DELAY AND SUPPLY GUARD BANDS FROM THRESHOLD SHIFT

A rise in threshold magnitude takes away gate overdrive and so lengthens the delay of a logic gate. The loss can be covered in two ways: by a longer clock period at the old supply, or by a higher supply at the old clock period. This section derives both guard bands from one delay law, first by differentiation and then by inequalities for a finite shift.

1. Model and statement

Let V > 0 be the supply voltage and V_T > 0 the threshold magnitude, taken as equal for the n-channel and p-channel transistors. The overdrive is

U = V − V_T > 0.

A gate must move a charge CV on its load capacitance C, and its drive current is proportional to U^a. The delay is taken as proportional to charge over current:

τ(V, V_T) = k V/(V − V_T)^a. (1)

The factor k contains the load and the current prefactor, and depends on neither V nor V_T. The exponent satisfies a ≥ 1. For a long channel the square law of the saturation current gives a = 2. The clock period is taken as proportional to τ.

Ageing changes V_T to V_T + D, with 0 < D < U. Two statements are to be proved.

Delay guard band. At fixed supply the relative delay rises by

Δτ/τ = aD/U + O(D²). (2)

Supply guard band. The supply rise ΔV that restores the original delay, and with it the original clock frequency, is

ΔV = G D + O(D²), G = aV/(aV − U). (3)

The denominator is positive, because aV − U = (a − 1)V + V_T. Moreover

G = 1 + U/(aV − U) > 1, (4)

so the first-order supply rise exceeds the threshold shift. For a = 2 the factor becomes G = 2/(1 + V_T/V), which lies between 1 and 2.

2. First derivation: differentiation along a line of constant delay

Take the logarithm of (1):

ln τ = ln k + ln V − a ln(V − V_T).

Its partial derivatives are

∂ln τ/∂V_T = a/(V − V_T) = a/U, (5)

∂ln τ/∂V = 1/V − a/(V − V_T) = −(aV − U)/(VU). (6)

The sign in (5) is positive because V_T enters the overdrive with a minus sign. In (6) the term 1/V comes from the larger charge that a higher supply demands, and the term −a/U from the larger current that it provides. Since aV > U, the second term prevails and a higher supply shortens the delay.

Delay at fixed supply. Taylor's theorem and (5) give

ln[τ(V, V_T + D)/τ(V, V_T)] = aD/U + O(D²).

Exponentiation, with e^x = 1 + x + O(x²), turns this into

τ(V, V_T + D)/τ(V, V_T) = 1 + aD/U + O(D²),

which is (2).

Supply at fixed delay. The function ln τ is continuously differentiable for V > V_T, and its derivative (6) with respect to V does not vanish. By the implicit function theorem there is, near the starting point, one differentiable function V*(V_T) along which the delay keeps its original value. Differentiating the condition ln τ(V*(V_T), V_T) = constant gives

(∂ln τ/∂V)(dV*/dV_T) + ∂ln τ/∂V_T = 0.

Insert (5) and (6) and solve for the slope:

dV*/dV_T = (a/U) · VU/(aV − U) = aV/(aV − U) = G.

Taylor's theorem for V* then yields ΔV = V*(V_T + D) − V*(V_T) = G D + O(D²). This is (3), and (4) gives its comparison with D.

The excess over D can be traced to the charge. Suppose that the supply is raised by D alone. The overdrive then returns to U, but the delay is k(V + D)/U^a, longer than the original by the factor 1 + D/V. By (6), removing this remaining relative delay D/V takes a further supply rise of

(D/V) · VU/(aV − U) = UD/(aV − U)

to first order. This is (G − 1)D, the second part of (4) multiplied by D.

3. Second derivation: finite shifts and Bernoulli's inequality

This route compares the fresh and the aged state directly and takes no derivative of the delay. It uses Bernoulli's inequality in two forms, both for x > −1:

(1 + x)^p ≥ 1 + px for p ≥ 1,

(1 + x)^q ≤ 1 + qx for 0 < q ≤ 1.

Delay at fixed supply. Put δ = D/U. The aged overdrive is U(1 − δ), so (1) gives for any 0 < δ < 1

τ(V, V_T + D)/τ(V, V_T) = (1 − δ)^(−a). (7)

For a lower bound write 1/(1 − δ) = 1 + δ/(1 − δ) and use the first form with p = a:

(1 − δ)^(−a) ≥ 1 + aδ/(1 − δ).

For an upper bound let aδ < 1. The first form gives (1 − δ)^a ≥ 1 − aδ > 0, and the reciprocal is

(1 − δ)^(−a) ≤ 1/(1 − aδ) = 1 + aδ/(1 − aδ).

Together,

aδ/(1 − δ) ≤ Δτ/τ ≤ aδ/(1 − aδ). (8)

Both bounds differ from aδ by terms of order δ². Hence Δτ/τ = aD/U + O(D²), which is (2). The lower bound adds that the first-order expression understates the delay rise for every D > 0.

Supply at fixed delay. Let the restored supply be V + ΔV = V(1 + y), so that y = ΔV/V, and let U′ be the overdrive in the restored state. Equal delays require

V(1 + y)/U′^a = V/U^a, hence U′ = U(1 + y)^(1/a).

On the other hand U′ = V + ΔV − V_T − D = U + ΔV − D. Equating the two expressions gives the finite relation

ΔV = D + U[(1 + y)^(1/a) − 1], y = ΔV/V. (9)

The first term returns the overdrive to U. The second supplies the extra overdrive needed to move the larger charge in the same time.

Equation (9) has one solution with y > −1, and it is positive. To see this, define

h(y) = Vy − U[(1 + y)^(1/a) − 1],

so that (9) reads h(y) = D. Because 0 < 1/a ≤ 1, the power (1 + y)^(1/a) is concave and h is convex. Its values at the ends of the interval from −1 to 0 are h(−1) = −V_T and h(0) = 0. By convexity h ≤ 0 on that interval, so no solution lies there. For y > 0 the second form of Bernoulli's inequality gives h(y) ≥ (V − U/a)y, which grows without bound. As h is continuous, it reaches D at some y₁ > 0. For y₂ > y₁, convexity and h(0) = 0 give h(y₂) ≥ (y₂/y₁)h(y₁) > D, so the value D is not reached again.

Since y > 0, the bracket in (9) is positive. Therefore ΔV > D holds for the finite shift as well as to first order.

For an upper bound on ΔV, the second form gives (1 + y)^(1/a) − 1 ≤ y/a. Equation (9) becomes

ΔV ≤ D + UΔV/(aV), hence ΔV ≤ aVD/(aV − U) = G D.

For a lower bound apply the second form to 1/(1 + y) = 1 − y/(1 + y):

(1 + y)^(−1/a) ≤ 1 − y/[a(1 + y)].

The right side is positive. Taking reciprocals and subtracting 1 gives

(1 + y)^(1/a) − 1 ≥ y/[a + (a − 1)y] = ΔV/[aV + (a − 1)ΔV].

The upper bound ΔV ≤ G D limits the last denominator to at most

A = aV + (a − 1)G D.

Insert this in (9): ΔV ≥ D + UΔV/A. Since A ≥ aV > U, this can be solved for ΔV, and the two bounds together read

A D/(A − U) ≤ ΔV ≤ aVD/(aV − U). (10)

As D tends to zero, A tends to aV with a difference proportional to D. The two bounds then differ by a term of order D², so ΔV = G D + O(D²). This is (3), obtained without the slope of a constant-delay line.

4. Closed form for the square law

For a = 2 put s = √(1 + y), with s > 0. Equation (9) reads V(s² − 1) = D + U(s − 1). With V − U = V_T it becomes

V s² − U s − (V_T + D) = 0.

The product of the roots is negative, so there is one positive root:

s = (1/2){U + √[U² + 4(V_T + D)V]}/V, ΔV = D + U(s − 1). (11)

At D = 0 the square root is V + V_T, because (V − V_T)² + 4VV_T = (V + V_T)². Then s = 1 and ΔV = 0, as required.

5. Guard bands for 5 V logic

Take a model long-channel logic family with V = 5 V, V_T = 0.8 V and a = 2. The overdrive is U = 4.20 V. Let the threshold shift to be covered be D = 50 mV.

At fixed supply, (2) gives a delay rise of 2.38 %. The finite formula (7) gives 2.42 %, between the bounds 2.410 % and 2.439 % from (8). The clock period has to be lengthened by the finite value. The clock frequency is multiplied by (1 − δ)^a, which lowers it by 2.37 %.

At fixed frequency, G = 1.724, and (3) gives a supply rise of 86.2 mV. Equation (11) gives 85.9 mV. The lower bound in (10) is 85.7 mV. Of the finite rise, 50 mV restore the old overdrive and 35.9 mV serve the larger charge.

The following table compares the first-order and finite results for four shifts. Delay rises are at fixed supply, and supply rises are at fixed delay.

D (mV) | Δτ/τ by (2) (%) | Δτ/τ by (7) (%) | ΔV by (3) (mV) | ΔV by (11) (mV)
10 | 0.4762 | 0.4779 | 17.24 | 17.23
50 | 2.381 | 2.424 | 86.21 | 85.94
100 | 4.762 | 4.938 | 172.4 | 171.4
200 | 9.524 | 10.25 | 344.8 | 340.8

In each row the first-order formula understates the delay rise and overstates the supply rise, in agreement with (8) and (10).

The aged curve lies above the fresh one throughout the plotted range and comes down to the original delay only at a supply of 5.34 V. Both curves show the delay (1) against the supply voltage, divided by the fresh delay at 5 V, for V_T = 0.8 V and a = 2, with D = 200 mV in the aged state. The vertical gap between them at 5 V is the delay guard band, and the horizontal gap along the line of original delay is the supply guard band.

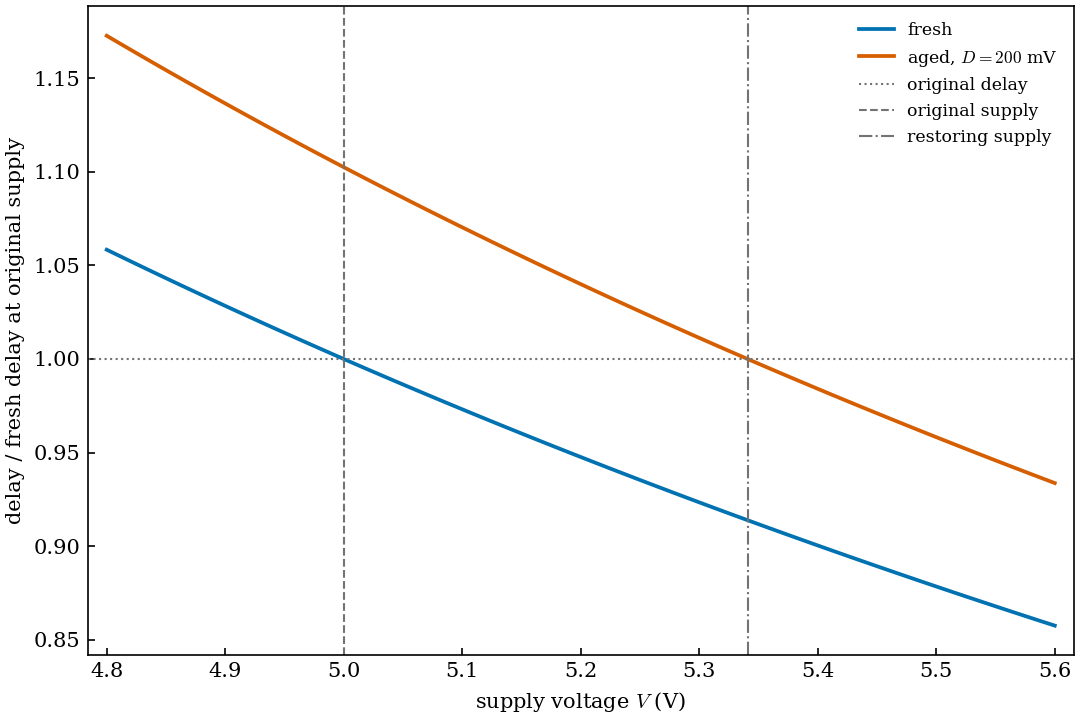

The supply guard band has a price in power. Charging C to the supply voltage draws the energy CV² from the supply. At fixed frequency, capacitance and switching activity, the switching power therefore grows by the factor (1 + ΔV/V)². For D = 50 mV this is a rise of 3.47 %.

6. From a guard band to a failure criterion

A lifetime projection needs the largest threshold shift that the circuit tolerates. The finite relations give it directly. If the clock period contains a relative delay margin m, setting (7) equal to 1 + m gives

D_delay = U[1 − (1 + m)^(−1/a)]. (12)

If instead the supply can be raised by the fraction m, setting y = m in (9) gives

D_supply = mV − U[(1 + m)^(1/a) − 1]. (13)

For the logic family above and m = 5 %, the tolerated shifts are D_delay = 101 mV and D_supply = 146 mV. The time at which the projected shift reaches the applicable value is the lifetime under that guard band.

The order of the two values follows from their first-order forms, D_delay ≈ mU/a and D_supply ≈ m(aV − U)/a. The second is larger when aV > 2U. For a = 2 this condition is V > U, which holds because V_T > 0.

7. What each route assumes

Both routes assume the delay law (1), with k unchanged by ageing and by the supply. A change in mobility or load capacitance would alter k and add its own contribution to the delay. Both assume one threshold magnitude and one shift D for all transistors concerned, and a clock period proportional to τ.

Both also treat D as a given shift in the state whose delay is restored. If the supply is raised from the start of service, D must therefore be the shift accumulated at the raised supply. When that shift depends on the supply, D in (9) is replaced by D(V + ΔV), and the equation has to be solved with this dependence included.

The first route assumes that the delay is continuously differentiable and that D is small enough for a first-order expansion. For the supply result it needs aV > U, which is weaker than a ≥ 1. Its slope formula, dV*/dV_T = −(∂τ/∂V_T)/(∂τ/∂V), applies to any differentiable delay law with ∂τ/∂V ≠ 0. It gives the first-order coefficient but no bound on the remainder.

The second route assumes the power form of (1) and a ≥ 1, since its inequalities and its convexity argument rest on both. The upper delay bound also needs D < U/a. In return, (7) and (9) hold for finite shifts, and (8) and (10) bound the departure from the first-order results. The small-shift limit enters at the last step, where the bounds close on aD/(V − V_T) for the relative delay and on aVD/[aV − (V − V_T)] for the supply.